# Zero-pressure Joule–Thomson coefficient: limits and scaling

**Problem.** A dilute gas is throttled. (a) Find the Joule–Thomson coefficient as $p\to0$ and the condition for inversion. (b) Reduce the result by dimensional analysis. Find its limits and crossovers for (c) the van der Waals gas and (d) the Lennard-Jones gas, and its dependence on (e) the heat capacity and (f) the pressure. (g) Evaluate a model of nitrogen throttled at 300 K from 10 bar to 1 bar.

**Premises and conventions.** The centres of mass move classically. The molecules interact through a central pair potential $u(r)$ that has a repulsive core, decays faster than $r^{-3}$ and is independent of rotation and vibration. The volume $v$, enthalpy $h$ and heat capacity $c_p$ are molar, $R=N_Ak$, and a prime means $d/dT$. Expansions in pressure refer to a single gas phase dilute enough for the virial series

$$\frac{pv}{RT}=1+\frac{B}{v}+\frac{C}{v^2}+\dots,\qquad B=-2\pi N_A\int_0^\infty\left(e^{-U}-1\right)r^2\,dr,\qquad U=\frac{u}{kT}.\tag{1}$$

Throttling is steady adiabatic flow without shaft work and with equal kinetic and potential energies at inlet and outlet, so it conserves $h$. The coefficient is $\mu=(\partial T/\partial p)_h$. Since the pressure falls, $\mu>0$ means cooling.

## (a) The zero-pressure limit

Setting $dh=c_p\,dT+[v-T(\partial v/\partial T)_p]\,dp$ to zero gives

$$\mu=\frac{T(\partial v/\partial T)_p-v}{c_p}.\tag{2}$$

Solving (1) for the volume gives

$$v=\frac{RT}{p}+B+Dp+O(p^2),\qquad D=\frac{C-B^2}{RT}.$$

The ideal term $RT/p$ cancels in the numerator of (2). Integrating $(\partial h/\partial p)_T$ from zero pressure, with the superscript 0 marking the ideal gas, yields

$$h=h^0(T)+(B-TB')\,p+\tfrac12(D-TD')\,p^2+\dots,\qquad c_p=c_p^0-TB''p+\dots$$

Hence $\mu=\mu_0+\mu_1p+O(p^2)$, with

$$\boxed{\mu_0=\frac{TB'-B}{c_p^0}},\qquad \mu_1=\frac{TD'-D+\mu_0TB''}{c_p^0}.\tag{3}$$

The coefficient thus tends to a finite limit although $pv/RT\to1$. It vanishes at the **inversion temperature** $T_{\rm inv}$, where

$$\boxed{B'=B/T}.$$

At this temperature $B/T$ is stationary. The Boyle temperature $T_B$ is defined by the different condition $B=0$.

Differentiating the integral in (1) gives

$$TB'-B=2\pi N_A\int_0^\infty\left[(1-U)e^{-U}-1\right]r^2\,dr.\tag{4}$$

The bracket is positive for $U<0$ and negative for $U>0$. Separations with negative potential energy therefore contribute cooling, those with positive potential energy contribute heating, and the two balance at $T_{\rm inv}$.

## (b) Dimensional analysis

Let $u=\varepsilon f(r/\sigma)$ with a fixed shape $f$. The five quantities $B/N_A$, $\sigma$, $\varepsilon$, $kT$ and the molecular mass $m$ involve three independent dimensions, so they form two dimensionless groups. These are $B/(N_A\sigma^3)$ and $kT/\varepsilon$, and neither contains $m$. Define

$$b_0=\frac{2\pi}{3}N_A\sigma^3,\qquad T^*=\frac{kT}{\varepsilon}=\frac1x,\qquad B=b_0B^*(T^*).$$

Equation (3) becomes

$$\mu_0=\frac{b_0}{c_p^0}\,\phi(T^*),\qquad \phi=T^*\frac{dB^*}{dT^*}-B^*=-\frac{d(xB^*)}{dx}.\tag{5}$$

Three scaling rules follow.

- The size $\sigma$ enters as the factor $\sigma^3$ and produces no crossover at zero pressure.
- The depth $\varepsilon$ enters through $T^*$, so a deep well is the limit $T^*\to0$ and a shallow well the limit $T^*\to\infty$.
- The ratio $kT_{\rm inv}/\varepsilon$ is fixed by the shape $f$, independently of $\sigma$, $m$ and $c_p^0$.

A pure repulsion $u=\varepsilon(\sigma/r)^n$ with $n>3$ contains $\varepsilon$ and $\sigma$ in the single combination $\varepsilon\sigma^n$. Its length scale is $\sigma(\varepsilon/kT)^{1/n}$, so $B\propto T^{-3/n}$ and

$$TB'-B=-\left(1+\frac3n\right)B<0.\tag{6}$$

Such a gas heats at every temperature and has no inversion.

## (c) The van der Waals gas

Expanding $p=RT/(v-b)-a/v^2$ in $1/v$ gives $B=b-a/RT$ and $C=b^2$. With $\theta=a/(RTb)=T_B/T$,

$$\mu_0=\frac{1}{c_p^0}\left(\frac{2a}{RT}-b\right)=\frac{b}{c_p^0}(2\theta-1).\tag{7}$$

For $\theta\gg1$ the leading term is $2a/(RTc_p^0)$, with relative correction $-1/(2\theta)$. For $\theta\ll1$ it is the hard-core value $-b/c_p^0$, with relative correction $-2\theta$. The crossover at $\theta=1/2$ is the inversion point.

The first two volume derivatives of $p$ vanish at $v_c=3b$ and $RT_c=8a/(27b)$, where $p_c=a/(27b^2)$. Therefore

$$\boxed{T_{\rm inv}=\frac{2a}{Rb}=2T_B=\frac{27}{4}T_c}.$$

To connect (7) with a pair potential, take a hard core of diameter $\sigma$ with $u=-\varepsilon(\sigma/r)^6$ outside it. Expanding the exponential in (1) and integrating each term gives

$$B^*=1-\sum_{j=1}^\infty\frac{x^j}{j!\,(2j-1)},\qquad \phi=-1+\sum_{j=1}^\infty\frac{(j+1)\,x^j}{j!\,(2j-1)}=-1+2x+\frac{x^2}{2}+\dots$$

The first order in $x$ reproduces (7) with $b=b_0$ and $a=N_A\varepsilon b_0$. The next term is a fraction $x/4$ of the attractive term and moves the inversion from $T^*=2$ to $1+\sqrt6/2$ = 2.22. The full series gives $T^*_{\rm inv}$ = 2.25 and $T_{\rm inv}/T_B$ = 1.92. The ratio 2 thus belongs to a $B$ that is linear in $1/T$.

## (d) The Lennard-Jones gas

### Series and inversion temperature

Take $u=4\varepsilon(y^{-12}-y^{-6})$ with $y=r/\sigma$. The substitution $z=4xy^{-12}$ turns (1) into

$$B^*=-\frac{(4x)^{1/4}}{4}\int_0^\infty\left(e^{-z+2\sqrt{xz}}-1\right)z^{-5/4}\,dz.$$

Expand $e^{2\sqrt{xz}}$ in powers. The zeroth term contains $\int_0^\infty(e^{-z}-1)z^{-5/4}dz=\Gamma(-1/4)$. The remaining terms have a common sign and may be integrated one by one, so that

$$B^*=\sum_{j=0}^\infty c_j\,(T^*)^{-(2j+1)/4},\qquad c_j=-\frac{2^{\,j+1/2}}{4\,j!}\,\Gamma\!\left(\frac{2j-1}{4}\right),$$

$$\phi=-\sum_{j=0}^\infty\frac{2j+5}{4}\,c_j\,(T^*)^{-(2j+1)/4}.\tag{8}$$

Here $c_0=\sqrt2\,\Gamma(3/4)$ is positive and every other $c_j$ is negative. Consequently $(T^*)^{1/4}\phi$ decreases monotonically from $+\infty$ to $-5c_0/4$. There is a single inversion temperature, with cooling below it and heating above it. The same argument gives a single zero of $B^*$. The numerical roots are

- $kT_B/\varepsilon$ = **3.418**,
- $kT_{\rm inv}/\varepsilon$ = **6.431**,

and their ratio is 1.88. Near inversion $\phi$ is linear in $T^*-T^*_{\rm inv}$, with slope −0.131.

### High temperature or shallow well

With $c_1=-\Gamma(1/4)/\sqrt2$ and $c_2=-c_0/2$, the first three terms of (8) are

$$\phi\simeq-\frac{5c_0}{4\,(T^*)^{1/4}}\left[1-\frac{\kappa}{\sqrt{T^*}}-\frac{9}{10\,T^*}\right],\qquad \kappa=\frac{7\,\Gamma(1/4)}{10\,\Gamma(3/4)}.\tag{9}$$

The leading term is (6) with $n=12$. The first correction, with $\kappa$ = 2.07, equals it in size at $T^*=\kappa^2$ = 4.29, which marks the crossover to this regime. Keeping both corrections places the zero at 5.95, closer to the full root.

Since $\phi$ is negative above inversion and tends to zero as $T^*\to\infty$, it passes through a minimum. From $d\phi/dT^*=T^*\,d^2B^*/dT^{*2}$, the minimum lies at the inflection of $B^*$. It is found at $T^*$ = 48.3, where $\phi$ = −0.560. The hard core of part (c) gives the plateau $\phi\to-1$ instead, because its diameter does not shrink with rising temperature.

The Lennard-Jones series (8) is compared in the figure with the three-term form (9), with its leading term alone and with the hard-core gas of part (c), each giving $\phi$ as a function of $T^*$. The three-term form follows the series through the inversion and the minimum, crossing zero at 5.95 instead of 6.43, whereas the purely repulsive leading term is negative everywhere and approaches the series only slowly. Beyond the minimum the Lennard-Jones curve rises towards zero, while the hard-core curve levels off at $-1$.

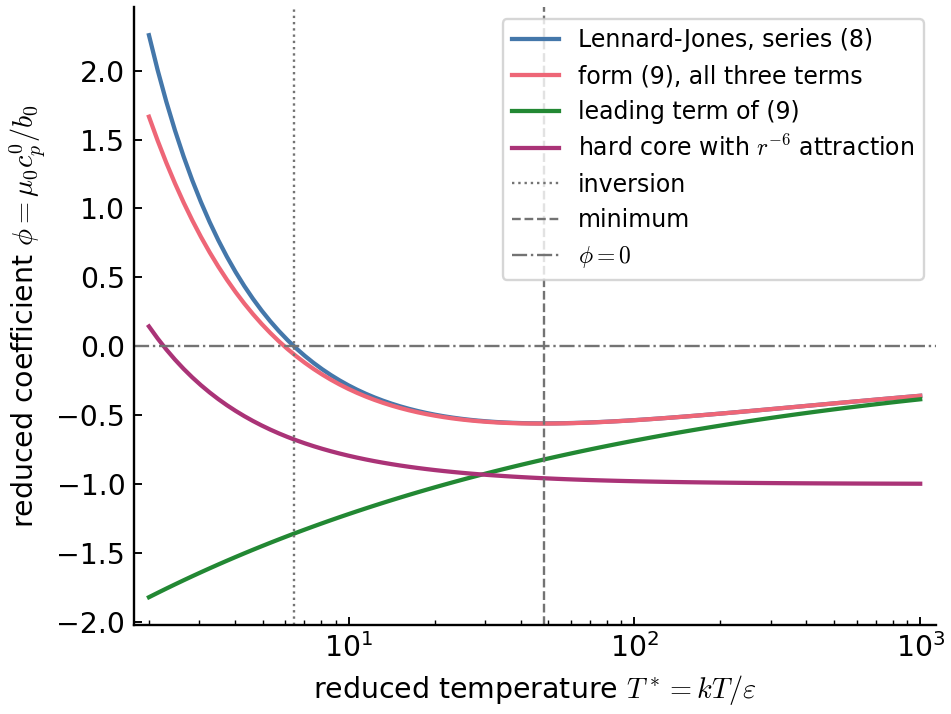

### Low temperature or deep well

Put $s=2y^{-6}-1$, so that $u/\varepsilon=s^2-1$ and

$$B^*=-\frac{1}{\sqrt2}\int_{-1}^\infty\left(e^{x(1-s^2)}-1\right)(1+s)^{-3/2}\,ds.$$

For $x\gg1$ Laplace's method applies at the bottom of the well, $s=0$. Use $(1+s)^{-3/2}=1-\frac32s+\frac{15}{8}s^2-\dots$ and the Gaussian averages $\langle s\rangle=0$ and $\langle s^2\rangle=1/(2x)$. This gives

$$B^*=-\sqrt{\frac{\pi}{2x}}\;e^{x}\left[1+\frac{15}{16x}+O(x^{-2})\right].$$

In (5), differentiating the prefactor $\sqrt x$ of $xB^*$ adds $1/2$ to the coefficient $15/16$:

$$\phi=\sqrt{\frac{\pi}{2T^*}}\;e^{1/T^*}\left[1+\frac{23}{16}T^*+O(T^{*2})\right].\tag{10}$$

The cooling grows with the Boltzmann factor of the well, faster than the $1/T$ of (7). The correction equals the leading term at $T^*=16/23$, which marks the crossover to this regime.

The table compares the series with the two limiting forms, each taken through its first correction.

| $T^*$ | Series (8) | Low-temperature form (10) | High-temperature form (9) |
|---|---|---|---|
| 0.1 | 1.01 × 10⁵ | 9.98 × 10⁴ | – |
| 0.3 | 104 | 91.8 | – |
| 3 | 1.08 | 5.36 | 0.322 |
| 30 | −0.544 | – | −0.576 |
| 300 | −0.457 | – | −0.458 |

## (e) The heat capacity

For a classical rigid linear rotor with one harmonic vibration of characteristic temperature $\Theta_v$,

$$\frac{c_p^0}{R}=\frac72+\frac{(\zeta/2)^2}{\sinh^2(\zeta/2)},\qquad \zeta=\frac{\Theta_v}{T}.$$

The vibrational term tends to $\zeta^2e^{-\zeta}$ for $\zeta\gg1$ and to $1-\zeta^2/12$ for $\zeta\ll1$. Relative to its value for $c_p^0=7R/2$, the coefficient $\mu_0$ is therefore multiplied by

$$1-\tfrac27\zeta^2e^{-\zeta}\quad(\zeta\gg1),\qquad \tfrac79\left(1+\frac{\zeta^2}{54}\right)\quad(\zeta\ll1).$$

The crossover, defined by a vibrational term of $1/2$, lies at $\zeta$ = 2.98. The factor is positive, so it leaves $T_{\rm inv}$ unchanged.

## (f) The pressure

### First correction

For the van der Waals gas $D=2ab/(RT)^2-a^2/(RT)^3$ and $TB''=-2\theta b/T$. Equation (3) then gives

$$\mu=\frac{b}{c_p^0}\left[2\theta-1+g\,\frac{bp}{RT}+\dots\right],\qquad g=4\theta^2-6\theta-2\theta(2\theta-1)\frac{R}{c_p^0}.\tag{11}$$

Where $g\ne0$, the first-order term equals the zero-pressure term in size at the crossover pressure

$$p_\times=\left|\frac{\mu_0}{\mu_1}\right|=\frac{RT}{b}\left|\frac{2\theta-1}{g}\right|.$$

At $\theta=1/2$ the crossover pressure vanishes, and the first-order term decides the sign of $\mu$.

### Shift of the inversion

In a stable state $(\partial p/\partial v)_T<0$ and $c_p>0$. By (2), $\mu$ then has the sign of

$$T\left(\frac{\partial p}{\partial T}\right)_v+v\left(\frac{\partial p}{\partial v}\right)_T=\frac{2a}{v^2}-\frac{RTb}{(v-b)^2}.$$

With $\eta=b/v$, the zero of this expression and the equation of state give the inversion curve

$$RT=\frac{2a}{b}(1-\eta)^2,\qquad p=\frac{a}{b^2}\,\eta\,(2-3\eta).\tag{12}$$

For small $\eta$ it reduces to $T_{\rm inv}(p)=T_{\rm inv}(0)-2bp/R+O(p^2)$. The pressure on the curve is greatest at $\eta=1/3$, where $p=9p_c$ and $T=3T_c$.

### A finite pressure drop

Let $\Delta p=p_2-p_1<0$ and $\bar p=(p_1+p_2)/2$, and take $c_p^0$ constant, so that $\mu_0'=TB''/c_p^0$. Integrating $dT/dp=\mu_0(T)+\mu_1p$ to second order in the pressures gives

$$\Delta T\simeq\mu_0\,\Delta p\left[1+\frac{\mu_1}{\mu_0}\,\bar p+\frac12\mu_0'\,\Delta p\right],\tag{13}$$

with all coefficients taken at the inlet temperature. The first correction comes from the finite density and the second from the change of temperature along the path.

## (g) Numbers for the model of nitrogen

Represent the gas by rigid linear rotors with $c_p^0=7R/2$ and a Lennard-Jones potential with the assumed parameters $\varepsilon/k$ = 100 K and $\sigma$ = 0.37 nm. The table and the sensitivities belong to this model. The pressure corrections, including the corrected cooling, belong to a van der Waals gas matched to it at the inlet.

At 300 K the reduced temperature is 3. It lies between the crossovers $16/23$ and $\kappa^2$, so the full series (8) is used.

| Quantity | Value |
|---|---|
| $b_0$ | 63.9 cm³/mol |
| Scale $b_0/c_p^0$ | 0.220 K/bar |
| $B$ | −7.36 cm³/mol |
| $TB'$ | 61.3 cm³/mol |
| $\phi$ | 1.08 |
| $\mu_0$ | **0.236 K/bar** |
| $T_B$ | 342 K |
| $T_{\rm inv}$ | **643 K** |

The inlet is below $T_{\rm inv}$, so the gas cools, by 2.12 K to first order in the pressures, where (13) reduces to $\Delta T=\mu_0\,\Delta p$.

**Sensitivity.** Equation (5) gives $\partial\ln\mu_0/\partial\ln\sigma=3$ and $\partial\ln\mu_0/\partial\ln\varepsilon=-d\ln\phi/d\ln T^*$ = 2.05. Adding a vibration with an assumed $\Theta_v$ = 3400 K lowers $\mu_0$ by 0.044 %. The vibrational crossover then lies at 1140 K.

**Pressure corrections.** Choose the van der Waals gas that has the same $B$ and $B'$ at the inlet, and hence the same $\mu_0$. This requires $a=RT^2B'$ = 0.153 Pa m⁶/mol² and $b=B+TB'$ = 54.0 cm³/mol, so that $\theta$ = 1.14. Its zero-pressure inversion temperature is 682 K, above the Lennard-Jones value: equal $B$ and $B'$ at one temperature do not fix $T_{\rm inv}$.

For this van der Waals gas $g$ = −2.48 and $p_\times$ = 237 bar. The inversion temperature initially falls by 1.30 K per bar, and (12) places the sign change of $\mu$ at 300 K at a pressure of 175 bar.

The density and path corrections in (13) are −2.3 % and 0.63 %, and the cooling of the van der Waals gas becomes 2.09 K. As a check, equate the van der Waals enthalpy

$$h=(c_p^0-R)\,T+\frac{RTv}{v-b}-\frac{2a}{v}$$

at inlet and outlet without expanding in pressure. This gives a cooling of **2.09 K**, which differs from (13) by 2 mK.